# The effective barrier for hot-electron injection

An electron heated in a silicon carbide channel reaches the storage layer of a memory cell by entering the conduction band of the gate oxide. The energy it needs depends on the oxide field in two ways: the electron's image charge lowers the top of the barrier, and tunnelling admits electrons from below that top. The problems below build both corrections and join them in one formula. At each stop marked **Predict**, write down your answer before reading on.

**Conventions**

- The oxide fills $x>0$ and the semiconductor fills $x<0$. Motion is one-dimensional, along $x$, with no momentum parallel to the interface.
- Energies are counted from the conduction-band minimum of the semiconductor at the interface. The bare conduction-band step is $B_0$.
- $q>0$ is the elementary charge. $F>0$ is the magnitude of the uniform oxide field, directed so that it pushes electrons towards larger $x$.
- $\varepsilon_{ox}$ is the absolute permittivity of the oxide, and $m$ is the electron's effective mass in the oxide.
- The semiconductor surface responds to the electron's charge as an ideal conducting plane. The image in the far electrode is left out, and the oxide extends beyond every turning point used.
- The tunnelling probability is taken as $e^{-W}$, with the WKB exponent
$$W=\frac{2}{\hbar}\int\sqrt{2m\,[V(x)-E]}\;dx$$
over the region where $V>E$.

## Problem 1: the energy of an electron facing its image

An electron sits in the oxide at distance $x$ from the conducting plane. Find its image potential energy, with the zero at infinite distance.

### Solution

The field in the oxide is that of the electron together with an image charge $+q$ at $-x$. The two charges are $2x$ apart, so the electron is attracted to the plane with a force of magnitude

$$f(x)=\frac{q^2}{4\pi\varepsilon_{ox}(2x)^2}=\frac{q^2}{16\pi\varepsilon_{ox}x^2}.$$

**Predict:** is the potential energy equal to the Coulomb energy of two charges at separation $2x$, or to half of it?

As the electron moves, its image moves too, so the energy must come from integrating the force on the electron:

$$U(x)=-\int_x^\infty f(s)\,ds=-\frac{q^2}{16\pi\varepsilon_{ox}x}.$$

The Coulomb energy of two fixed charges at separation $2x$ would be $-q^2/(8\pi\varepsilon_{ox}x)$. The image energy is half of that.

## Problem 2: the lowered top

Add the field and the step to the image energy. Find the position and height of the barrier's top.

### Solution

For $x>0$ the potential energy is

$$V(x)=B_0-qFx-\frac{q^2}{16\pi\varepsilon_{ox}x}.$$

**Predict:** if the field becomes four times larger, does the top move towards the interface or away from it, and by what factor?

Setting the derivative to zero gives

$$-qF+\frac{q^2}{16\pi\varepsilon_{ox}x^2}=0
\quad\Longrightarrow\quad
x_m=\sqrt{\frac{q}{16\pi\varepsilon_{ox}F}}.$$

The second derivative of $V$ is negative for all $x>0$, so this is the maximum. A fourfold field halves $x_m$: the top moves towards the interface.

At $x_m$ the field term and the image term are equal, each amounting to $qFx_m$. The top is therefore lowered by

$$\Delta_I=2qFx_m=\sqrt{\frac{q^3F}{4\pi\varepsilon_{ox}}},$$

and its height is $B_I=B_0-\Delta_I$. An electron with $E>B_I$ passes over the barrier classically.

## Problem 3: tunnelling below a triangular top

Take a triangular barrier with a vertical wall on the semiconductor side and a straight edge falling with slope $-qF$. An electron arrives with energy $\Delta$ below the apex. Find its WKB exponent.

### Solution

Let $y$ be the distance from the vertical wall. Then $V-E=\Delta-qFy$, and the forbidden region ends at $y=\Delta/(qF)$.

**Predict:** with what power of $\Delta$ does the exponent grow?

The width grows as $\Delta$ and the square root in the integrand as $\Delta^{1/2}$, which suggests the power $3/2$. The integral confirms it:

$$W=\frac{2\sqrt{2m}}{\hbar}\int_0^{\Delta/(qF)}\sqrt{\Delta-qFy}\;dy
=\frac{2\sqrt{2m}}{\hbar}\cdot\frac{2\,\Delta^{3/2}}{3qF}
=\frac{4\sqrt{2m}\,\Delta^{3/2}}{3\hbar qF}.$$

A larger field narrows the triangle and reduces the exponent in proportion to $1/F$.

## Problem 4: one threshold for both effects

Injection is to be described by a single threshold energy $B(F)$. Choose a value $K>0$ and count an electron as injected if its exponent is at most $K$. Find $B(F)$ when the tunnelling barrier is a triangle whose apex lies at the image-lowered height $B_I$.

### Solution

**Predict:** if $K$ is fixed and the field grows, does the admitted depth $\Delta$ below the apex grow in proportion to $F$, faster, or more slowly?

Setting $W=K$ in the result of Problem 3 gives

$$\Delta_T^{3/2}=\frac{3K\hbar qF}{4\sqrt{2m}}
\quad\Longrightarrow\quad
\Delta_T=aF^{2/3},\qquad
a=\left(\frac{3K\hbar q}{4\sqrt{2m}}\right)^{2/3}.$$

The depth grows more slowly than $F$, with the power $2/3$. For numerical work the same quantity can be written as

$$\Delta_T=\left(\frac{3K}{4}\right)^{2/3}\left(\frac{\hbar^2q^2F^2}{2m}\right)^{1/3},$$

where the second factor is an energy and the first is a pure number.

Electrons between $B_I-\Delta_T$ and $B_I$ have exponents between $K$ and zero, and electrons above $B_I$ need no tunnelling. The threshold is therefore

$$\boxed{B(F)=B_0-\sqrt{\frac{q^3F}{4\pi\varepsilon_{ox}}}-aF^{2/3}}$$

for fields at which the right-hand side is positive. The number $K$ belongs to the definition of the threshold: at $E=B(F)$ the triangle transmits with probability $e^{-K}$. A stricter demand on the transmission means a smaller $K$, a smaller $a$ and a higher effective barrier.

## Problem 5: which correction leads?

Find the field $F_c$ at which the two corrections are equal, and the rate at which $B(F)$ falls with the field.

### Solution

**Predict:** which correction is larger at fields below $F_c$?

The ratio of the corrections is

$$\frac{\Delta_T}{\Delta_I}\propto\frac{F^{2/3}}{F^{1/2}}=F^{1/6}.$$

It increases with field, so the image term is larger below $F_c$ and the tunnelling term is larger above it. Write $\Delta_I=bF^{1/2}$ with $b=\sqrt{q^3/(4\pi\varepsilon_{ox})}$. Equality requires $F_c^{1/6}=b/a$, hence

$$F_c=\frac{b^6}{a^6}
=\left(\frac{q^3}{4\pi\varepsilon_{ox}}\right)^{3}\left(\frac{4\sqrt{2m}}{3K\hbar q}\right)^{4}
=\frac{16\,m^2q^5}{81\,\pi^3\varepsilon_{ox}^3\hbar^4K^4}.$$

The factor $K^{-4}$ makes the crossover sensitive to the chosen criterion: doubling $K$ divides $F_c$ by 16.

Differentiating the two powers gives the slope

$$-\frac{dB}{dF}=\frac{1}{F}\left(\frac{\Delta_I}{2}+\frac{2\Delta_T}{3}\right).$$

## Problem 6: what the triangle does to a rounded top

The potential of Problem 2 has a rounded top, whereas Problem 4 used a triangle. Keep the same $K$. Does the rounded barrier have a threshold above or below $B(F)$?

### Solution

Completing the square in the potential gives

$$V(x)=B_I-\frac{qF\,(x-x_m)^2}{x}.$$

Expanding the last term confirms this: it contributes $-qFx+2qFx_m-qFx_m^2/x$. Here $2qFx_m=\Delta_I$ restores $B_0$, and $qFx_m^2=q^2/(16\pi\varepsilon_{ox})$ restores the image term.

Place the triangle's vertical wall at $x_m$, so that its edge is $B_I-qF(x-x_m)$.

**Predict:** for $x>x_m$, which curve is higher?

Since $(x-x_m)/x<1$, we have

$$\frac{(x-x_m)^2}{x}<x-x_m\qquad(x>x_m).$$

The rounded barrier falls more slowly and lies above the triangle. It also has a forbidden stretch at $x<x_m$, where the triangle has none. Both differences increase the exponent, so at $E=B(F)$ the rounded barrier has an exponent $W_r>K$.

To calculate it, set $s=x/x_m$ and $\delta=\Delta_T/(qFx_m)$. The turning points solve $(s-1)^2=\delta s$:

$$s_\pm=1+\frac{\delta}{2}\pm\sqrt{\delta+\frac{\delta^2}{4}},$$

and the exponent is

$$W_r=\frac{2x_m}{\hbar}\sqrt{2mqFx_m}\int_{s_-}^{s_+}\sqrt{\delta-\frac{(s-1)^2}{s}}\;ds.$$

Now let the depth below the top vary. The exponent of the rounded barrier starts from zero at the top and rises with depth, because both the integrand and the interval grow. It therefore reaches $K$ at a depth smaller than $\Delta_T$. If $B_r$ denotes the corresponding threshold, then

$$B(F)<B_r<B_I.$$

The boxed formula is thus a lower bound on the WKB threshold of the rounded barrier at the same $K$, and the image-lowered top is an upper bound.

## Problem 7: a 4H-SiC/SiO₂ memory device

A memory device has a 4H-SiC channel and an SiO₂ gate oxide at a field of 4 MV/cm. Find its effective barrier, the bounds from Problem 6, and the energy window in which an electron can be injected but cannot create an electron–hole pair.

Model the interface with an assumed step $B_0=$ 2.7 eV, an assumed relative oxide permittivity of 4, an assumed oxide mass of 0.4 free-electron masses and an assumed oxide thickness of 8 nm. Use the assumed criterion $K=$ 2. The compiled band gap of 4H-SiC is 3.26 eV (Deguchi, 2016).

### Solution

**Predict:** which correction will be larger at this field?

**Image correction.** The top lies at $x_m=$ 0.474 nm from the interface, and it is lowered by

$\Delta_I=$ 0.379 eV.

The image-lowered top is therefore at $B_I=$ 2.32 eV.

**Tunnelling correction.** The chosen $K$ corresponds to a triangular transmission of 0.135. It admits electrons down to a depth of

$\Delta_T=$ 0.325 eV

below that top. The crossover field of Problem 5 is $F_c=$ 10.2 MV/cm. The device operates below it, so the image correction is the larger one.

**Effective barrier.** Subtracting both corrections from the step gives

**$B(F)=$ 2.00 eV.**

Near the operating field, the barrier falls at a rate of 0.102 eV per MV/cm. The same parameters give the following values at other fields:

| $F$ (MV/cm) | $\Delta_I$ (eV) | $\Delta_T$ (eV) | $B(F)$ (eV) |
|---:|---:|---:|---:|
| 1 | 0.19 | 0.13 | 2.38 |
| 2 | 0.27 | 0.20 | 2.23 |
| 4 | 0.38 | 0.32 | 2.00 |
| 8 | 0.54 | 0.52 | 1.65 |

**Rounded top.** At the operating field $\delta=$ 1.71, and the integral of Problem 6 gives $W_r=$ 4.14 at $E=B(F)$, compared with $K=$ 2 for the triangle. The corresponding transmission is 0.0160. Holding the rounded barrier to the same $K$ places its threshold between 2.00 eV and 2.32 eV. The outer turning point at $E=B(F)$ is 1.62 nm from the interface, inside the assumed oxide thickness, as the conventions require.

**Injection without pair creation.** Consider an electron at the interface that takes no energy from phonons or from the field during a collision.

**Predict:** what is the least energy with which it can create a pair?

After the collision there are two conduction electrons, each with energy at or above the band minimum, and a hole at or below the valence-band top. Energy conservation then requires at least the band gap $E_g$. Electrons with

$$B(F)<E<E_g$$

meet the injection criterion but cannot create a pair. In this model the window is $E_g-B(F)=$ 1.26 eV wide. Without the two corrections it would be $E_g-B_0=$ 0.560 eV wide, so the field widens it by $\Delta_I+\Delta_T=$ 0.704 eV.

The barrier and the window are results of the model, since they rest on the assumed step, permittivity, mass and $K$.

The oxide field $F$ is varied from zero to 8 MV/cm in the plot of the band gap, the image-lowered top and the effective barrier, with $B_0=$ 2.7 eV, a relative permittivity of 4, an oxide mass of 0.4 free-electron masses and $K=$ 2 held fixed. Both barrier curves start at the bare step and fall with the field, and the tunnelling correction $\Delta_T$ is the growing distance between them. The window for injection without pair creation is the distance from $B(F)$ up to $E_g$, and it widens as the field rises.

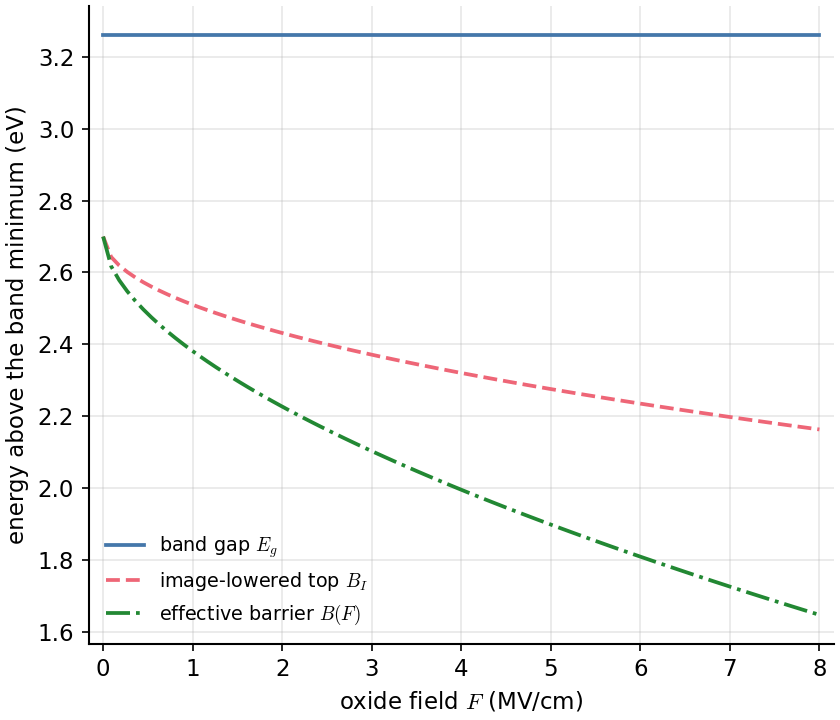

